COALESCENCE THICKNESS OF AN ISLAND-GROWN SEED

Student: I have an oxide liner activated with palladium, and electroless nickel grows on it as separate islands. I want the mean film thickness at which the islands first touch. Why isn't that simply the height of an island at that moment?

Lecturer: Because the height belongs to one point of an island, while the mean thickness spreads all the nickel over the whole oxide area, bare parts included. Let me fix the model first.

Premise 1. The oxide surface is a plane.

Premise 2. The islands are centred on the points of a square lattice, one island per point, with N islands per unit area of oxide.

Premise 3. At each instant all islands are equal. Each is a spherical cap with the same contact angle θ, where 0 < θ ≤ π/2. The angle is measured inside the nickel, between the oxide surface and the tangent to the cap at its rim. It stays fixed while the islands grow.

Premise 4. All the nickel is in the islands. The mean film thickness h is the nickel volume divided by the oxide area. The volume of the palladium is not counted.

If V is the volume of one island, premises 2 and 4 give

h = N V.

Student: Then more islands mean more nickel, so a denser activation should make the islands touch at a larger thickness.

Lecturer: That would follow if V at contact stayed the same. It doesn't, because denser islands have less room. We need three things: the spacing, the size at contact, and the volume that goes with that size.

Start with the spacing. A square cell of side d has area d² and holds one island. Hence N d² = 1, and

d = 1/√N.

This is the distance from an island's centre to each of its four nearest neighbours. The next neighbours lie across the diagonal, at √2 d, so they are farther away.

Student: And the islands touch when each has radius d/2. But which radius? A cap has the radius of its sphere and the radius of its base.

Lecturer: Call the sphere's radius R and the base radius a. Put the oxide at height z = 0. The line from the sphere's centre to a point of the rim is perpendicular to the tangent there. Since the tangent makes the angle θ with the oxide, this line makes the angle θ with the vertical. Its horizontal part is the base radius and its vertical part is the depth of the centre below the oxide:

a = R sin θ,  centre at z = −R cos θ.

At height z the cap's horizontal section is a disc of radius r, with

r² = R² − (z + R cos θ)².

For θ ≤ π/2 we have cos θ ≥ 0, so the bracket is non-negative and grows with z. Therefore r falls as z rises, and the widest section is the base itself.

Student: So you compare bases. Couldn't two islands meet higher up before their bases meet?

Lecturer: No. Each section is centred above the same lattice point and is no wider than the base, so the whole cap lies above its own base disc. If two base discs are disjoint, the two caps are disjoint as well. When the discs touch, they share a point of both rims, and that point belongs to both caps. First contact of the caps is thus first contact of the base discs:

2a = d,  so a = 1/(2√N)  and  R = 1/(2√N sin θ).

By symmetry all nearest-neighbour pairs touch at the same instant.

Student: Now the volume. I'd like to see it derived, not looked up.

Lecturer: Stack the discs. The top of the cap is at height H = R − R cos θ, so

V = ∫ π r² dz, from z = 0 to z = H.

Write c = cos θ and substitute u = z + R c. The limits become u = R c and u = R:

V = π ∫ (R² − u²) du
  = π [R² u − u³/3], taken from R c to R
  = π R³ [(1 − 1/3) − (c − c³/3)]
  = (π R³/3)(2 − 3c + c³).

For θ = π/2 we have c = 0 and V = 2π R³/3, half the volume of a sphere.

Put in the radius at contact:

h = N · (π/3)(2 − 3c + c³) · 1/(8 N^(3/2) sin³θ).

The powers of N combine to N^(−1/2), and 3 times 8 is 24. The result is

h = π (2 − 3 cos θ + cos³θ) / (24 √N sin³θ).

For hemispheres, cos θ = 0 and sin θ = 1, so

h = π/(12 √N).

This also answers your objection about denser activation. The number of islands per area rises as N, but the volume of each at contact falls as N^(−3/2). The product falls as N^(−1/2). At fixed θ, four times as many islands per area halve the thickness at first contact.

Student: The angular factor worries me. As θ goes to zero, sin³θ in the denominator goes to zero. Does the thickness blow up for very flat islands?

Lecturer: The numerator goes to zero too, and faster. It factors as

2 − 3c + c³ = (1 − c)² (2 + c).

Now use the half-angle variable t = tan(θ/2), for which

sin θ = 2t/(1 + t²),  c = (1 − t²)/(1 + t²).

Then 1 − c = 2t²/(1 + t²) and 2 + c = (3 + t²)/(1 + t²). The numerator becomes 4t⁴(3 + t²)/(1 + t²)³, and sin³θ becomes 8t³/(1 + t²)³. Their quotient is t(3 + t²)/2, so the same result reads

h = π t (3 + t²) / (48 √N),  t = tan(θ/2).

There is no denominator left that could vanish. For θ tending to zero, with θ in radians, t/θ tends to 1/2 and t² tends to zero. Hence h/θ tends to π/(32 √N), and h itself tends to zero.

Student: So flatter islands touch sooner, in terms of deposited nickel?

Lecturer: Yes, at a given N. The derivative of t(3 + t²) with respect to t is 3(1 + t²), which is positive, and t rises with θ. So h rises with θ over the whole range 0 < θ ≤ π/2. The hemisphere value π/(12 √N) is the largest that the premises allow for a given N.

Student: Back to my first question, then. How far is the island height from the mean thickness?

Lecturer: The height is H = R(1 − cos θ) = a (1 − cos θ)/sin θ = a t. At contact a = 1/(2√N), so H = t/(2√N). Divide by h:

H/h = 24 / [π (3 + t²)].

Since 0 < t ≤ 1, this ratio is at least 6/π and less than 8/π. If you took the island height for the mean thickness, you would overstate the nickel per area by that ratio.

Student: Why stop at θ = π/2? The formula accepts larger angles without complaint.

Lecturer: The volume formula does hold for larger angles, but the contact condition changes. For π/2 < θ < π, cos θ is negative, and the sphere's centre lies above the oxide. The widest section is then the equator, with radius R, and not the base. All equators are at the same height, so neighbours touch there when 2R = d. With R = 1/(2√N), the same volume formula gives

h = π (2 − 3 cos θ + cos³θ) / (24 √N)  for π/2 < θ < π.

The factor sin³θ has gone. If you kept the earlier formula, you would overstate the thickness by the factor 1/sin³θ, because you would wait for the bases to meet after the equators had already met. At θ = π/2 the two expressions agree. As θ tends to π, the second one tends to π/(6 √N), which is N times the volume of a full sphere of diameter d.

Student: Next objection. Nothing forces the palladium sites onto a square grid.

Lecturer: Then replace premise 2. Keep equal caps with θ ≤ π/2 and N islands per unit area, and let s be the distance between the closest pair of centres. The argument about base discs still holds, so first contact occurs at a = s/2. From a = R sin θ and the quotient found above, the cap volume is

V = (π a³/3)(2 − 3c + c³)/sin³θ = π a³ t (3 + t²)/6.

With a = s/2 and h = N V,

h = π N s³ t (3 + t²)/48.

Setting s = 1/√N returns the square-lattice result. For any other arrangement, the square-lattice value is multiplied by (s√N)³.

Student: Give me one case on each side.

Lecturer: On a triangular lattice, a cell with one island has area (√3/2)s² = 1/N. Hence s√N = (2/√3)^(1/2), and the thickness at first contact is multiplied by (2/√3)^(3/2) = 1.24. On the other side, suppose the closest pair is separated by half the square-lattice spacing. Then the factor is 1/8. That first contact joins the closest pair, while on the square lattice every island gains four contacts at once.

Student: What if the plating rate drifts during growth? Your derivation has no time in it.

Lecturer: It needs none. The mean thickness at contact depends on N, θ and the geometry at that instant. Under premise 3 the base radius grows as V^(1/3), so any rate history that deposits enough nickel for contact passes through the same contact state. The rate decides when that state is reached, not how much nickel it contains.

Student: And once the islands touch, is the oxide covered?

Lecturer: Count the area. Each cell has area d², and the base disc in it has area π(d/2)². The covered fraction at first contact is π/4, whatever θ is within the range of premise 3. The bare fraction is 1 − π/4. So h marks the onset of coalescence and not the closing of the last gap.

Student: Could I just keep increasing a in h = N V until the gaps close?

Lecturer: Not with this formula. Beyond contact, complete caps on neighbouring sites would overlap, and N V would count the shared volume twice. To go further you would need a new premise about how merged islands change shape.

Student: Then let's put in numbers for the nickel seed.

Lecturer: Take the density N = 10¹¹ cm⁻² on the palladium-activated oxide. For the contact angle I use an assumed value, θ = 60°. The thickness we obtain is therefore that of the model.

The spacing is d = 1/√N = 31.6 nm.

The base radius at contact is a = d/2 = 15.8 nm.

The sphere's radius is R = a/sin θ = 18.3 nm.

The island height is H = a tan(θ/2) = 9.13 nm.

The volume of one island is V = 3980 nm³.

The mean film thickness at first contact is

h = N V = 3.98 nm.

Student: And if the islands were hemispheres at the same density?

Lecturer: Then h = π/(12 √N) = 8.28 nm. The assumed angle lowers this by the factor t(3 + t²)/4 = 0.481. In both cases 21.5 percent of the oxide is still bare at first contact.

The contact angle θ is varied up to π/2 in the plot, which shows the island height H and the mean film thickness h at first contact for a square lattice with N fixed at 10¹¹ cm⁻². Both rise with θ, and the height lies above the mean thickness at every angle greater than zero.

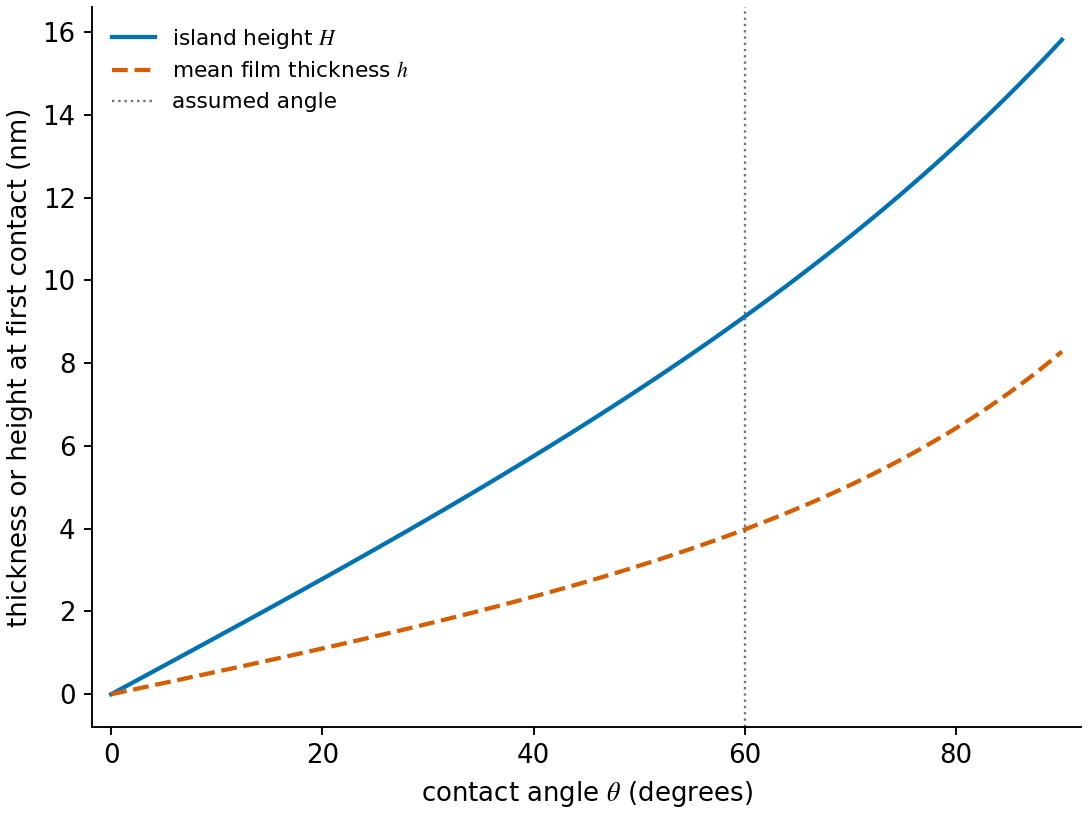

